How far does a short soft-program pulse pull two floating-gate cells together?

Two n-channel floating-gate cells are built alike but hold different charge, so their thresholds lie D = 0.3 V apart. Both now get the same short soft-program pulse: a constant control-gate voltage that injects electrons and raises both thresholds. I take the gate current to grow as exp(V_FG/V0), where V_FG is the floating-gate potential. What is the threshold gap after a pulse of length t, and how do I derive it?

ANSWER

The gap shrinks from D to

G(t) = (V0/a) ln[ (1 + x) / (exp(−aD/V0) + x) ],  x = t/t0,  t0 = C_T V0 / I_s(0).

Here a is the control-gate coupling ratio, C_T the total capacitance of the floating gate, and I_s(0) the gate current of the slower cell at the start of the pulse. The derivation turns the threshold gap into a gap in floating-gate potential, follows both potentials through the pulse, and turns the result back into a threshold gap.

Premises and conventions

Index s marks the slow cell, which has the higher threshold. Index f marks the fast cell, which has the lower one. Thresholds T_s and T_f are control-gate voltages, and the gap is T_s − T_f, with initial value D > 0. The threshold "at time t" is the one read if the pulse stops at t.

1. The cells have equal capacitances and equal current laws. They differ in the floating-gate charge Q alone.

2. The pulse is rectangular. During it the control gate stays at V_CG and all other electrodes, including the channel, stay at fixed potentials. The capacitances are constant during the pulse.

3. Electrons enter the floating gate with a current of magnitude I = K exp(V_FG/V0), with K and V0 constant and positive over the potentials that the two cells pass through. No other current changes Q, and Q does not change between pulse and read.

4. Q is treated as a continuous variable, and neither cell's charge affects the other cell's potential.

Step 1: from threshold gap to potential gap

The floating-gate charge has a part facing the control gate and a part q facing everything else:

Q = C_CG (V_FG − V_CG) + q.

In a read operation, the cell reaches threshold at a certain floating-gate potential V*. At that point q has a certain value q*. Both values are the same for the two cells, because the cells are built alike and read under the same bias. Setting V_CG = T and V_FG = V* gives

T = V* + (q* − Q)/C_CG.  (1)

Added electrons make Q more negative and therefore raise T. Subtracting (1) for the two cells gives

T_s − T_f = (Q_f − Q_s)/C_CG.  (2)

During the pulse, premise 2 makes q linear in the floating-gate potential: q = C_r V_FG + q0, with constants C_r and q0. Inserting this in the charge balance and solving for V_FG gives

V_FG = a V_CG + (Q − q0)/C_T,  C_T = C_CG + C_r,  a = C_CG/C_T.  (3)

Write V_s and V_f for the two values of V_FG. Subtracting (3) for the two cells and using (2),

V_f − V_s = (Q_f − Q_s)/C_T = (C_CG/C_T)(T_s − T_f) = a (T_s − T_f).  (4)

The cell with the lower threshold thus has the higher floating-gate potential and, by premise 3, the larger gate current. At t = 0 the potential gap is aD.

Step 2: the potential of one cell during the pulse

Electron injection lowers the charge: dQ/dt = −I. Since V_CG is constant, differentiating (3) gives

C_T dV_FG/dt = −K exp(V_FG/V0).  (5)

This equation becomes linear in the variable exp(−V_FG/V0). By the chain rule and (5),

d/dt exp(−V_FG/V0)
= −(1/V0) exp(−V_FG/V0) dV_FG/dt
= K/(C_T V0).

The right-hand side is constant. Integrating from 0 to t,

exp(−V_FG(t)/V0) = exp(−V_FG(0)/V0) + K t/(C_T V0).  (6)

The added term is the same for both cells, whatever their starting charge. This is what brings them together: equal amounts are added to two unequal numbers, so their ratio moves towards 1, and the logarithm of that ratio measures the potential gap.

Step 3: the two cells compared

Multiply (6) by exp(V_s(0)/V0), for both cells. The added term becomes

K exp(V_s(0)/V0) t/(C_T V0) = I_s(0) t/(C_T V0) = t/t0 = x.

For the slow cell the result is

exp(−[V_s(t) − V_s(0)]/V0) = 1 + x.  (7)

For the fast cell, V_f(0) = V_s(0) + aD by (4), so

exp(−[V_f(t) − V_s(0)]/V0) = r + x,  r = exp(−aD/V0).  (8)

Dividing (7) by (8) removes V_s(0):

exp([V_f(t) − V_s(t)]/V0) = (1 + x)/(r + x).

Taking the logarithm, multiplying by V0 and dividing by a according to (4) gives the threshold gap:

G = (V0/a) ln[(1 + x)/(r + x)].  (9)

This is the stated result. At x = 0 it gives G = −(V0/a) ln r = D, as it must.

Step 4: the gap shrinks but keeps its sign

Differentiating (9) with respect to x,

dG/dx = (V0/a)[1/(1 + x) − 1/(r + x)] = −(V0/a)(1 − r)/[(1 + x)(r + x)].

Because D > 0, r lies between 0 and 1. The derivative is therefore negative, and the gap falls throughout the pulse. The argument of the logarithm in (9) stays above 1, so G stays positive: the fast cell approaches the slow one without overtaking it.

For long pulses, write (1 + x)/(r + x) = 1 + z with z = (1 − r)/(r + x). As x grows, z tends to 0 and ln(1 + z)/z tends to 1. Hence xG tends to (V0/a)(1 − r), and the gap finally falls in inverse proportion to the pulse length.

The time needed to halve the gap has a simple form. Put x = √r in (9):

(1 + √r)/(r + √r) = (1 + √r)/[√r(1 + √r)] = 1/√r.

Its logarithm is aD/(2V0), so G = D/2. The half-gap time is therefore

t_half = t0 exp(−aD/(2V0)).  (10)

Step 5: from a pair to a whole spread

Take many cells that obey the same premises, and use the one with the highest threshold as the slow reference. A cell that starts a distance D below it ends a distance G(D) below it, with the same x for all cells. At fixed x, using dr/dD = −(a/V0) r,

dG/dD = r/(r + x).  (11)

This is positive, so the cells keep their order. The lowest cell remains the lowest, and (9) gives the full width of the final distribution when D is the full initial width.

For x > 0, expression (11) increases with r, and r decreases with D. Cells far below the reference are thus compressed more strongly than cells close to it. At D = 0 the slope is 1/(1 + x), and for D > 0 it is smaller. Integrating (11) from 0 to D therefore yields

G < D/(1 + x)  for D > 0 and x > 0.  (12)

A narrow spread shrinks by the factor 1/(1 + x) in the limit D → 0, and a wider one shrinks by more.

Step 6: the threshold shift that comes with it

By (1) and (3), a change of charge moves T by −1/a times the change in V_FG. Equations (7) and (8) then give the upward shifts

slow cell: S_s = (V0/a) ln(1 + x),
fast cell: S_f = (V0/a) ln(1 + x/r).

For the fast cell, the potential drop from V_f(0) to V_f(t) is V0 ln[(r + x)/r], which gives the second line. The difference S_f − S_s equals D − G, the part of the gap that the pulse removes.

Numerical illustration: a pair that starts 0.3 V apart

Consider a model pair with these assumed parameters: V0 = 0.4 V, a = 0.6, C_T = 0.2 fF and I_s(0) = 10 pA. The soft-program pulse is chosen to last 4 µs. The numbers below belong to this model.

The time scale is

t0 = C_T V0/I_s(0) = 8 µs,

so the pulse is shorter than t0, with x = 0.500. The initial potential gap is aD = 0.180 V, which gives

aD/V0 = 0.450,  r = exp(−aD/V0) = 0.638.

Equation (9) then gives the gap after the pulse:

G = (0.4 V/0.6) ln[(1 + 0.500)/(0.638 + 0.500)] = 0.184 V.

The slow cell's threshold rises by S_s = 0.270 V and the fast cell's by S_f = 0.386 V. The difference, 0.116 V, is the amount by which the gap has closed.

The pair that starts 0.3 V apart is compared with pairs that start 0.6 V and 0.9 V apart in a plot of the gap G against the pulse length t, with V0 = 0.4 V, a = 0.6, C_T = 0.2 fF and I_s(0) = 10 pA held fixed. The wider gaps fall faster, so the three curves draw together, but they keep their order and stay above zero.

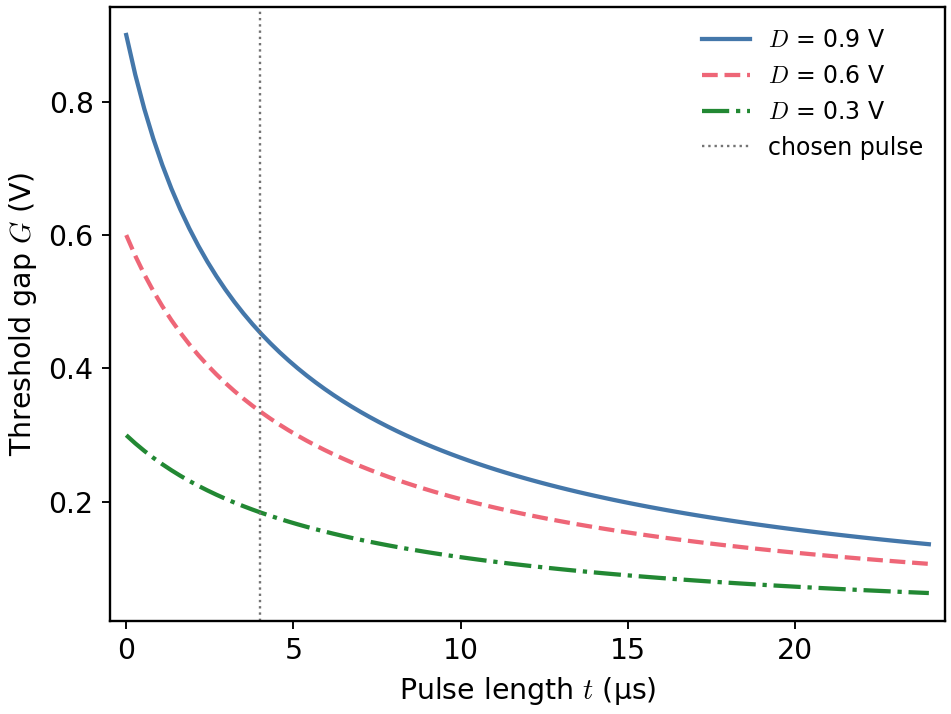

By (10), halving the initial gap takes 6.39 µs at the same control-gate voltage. The chosen pulse is shorter than that, so more than half of the gap remains: the pair that started 0.3 V apart ends 0.184 V apart.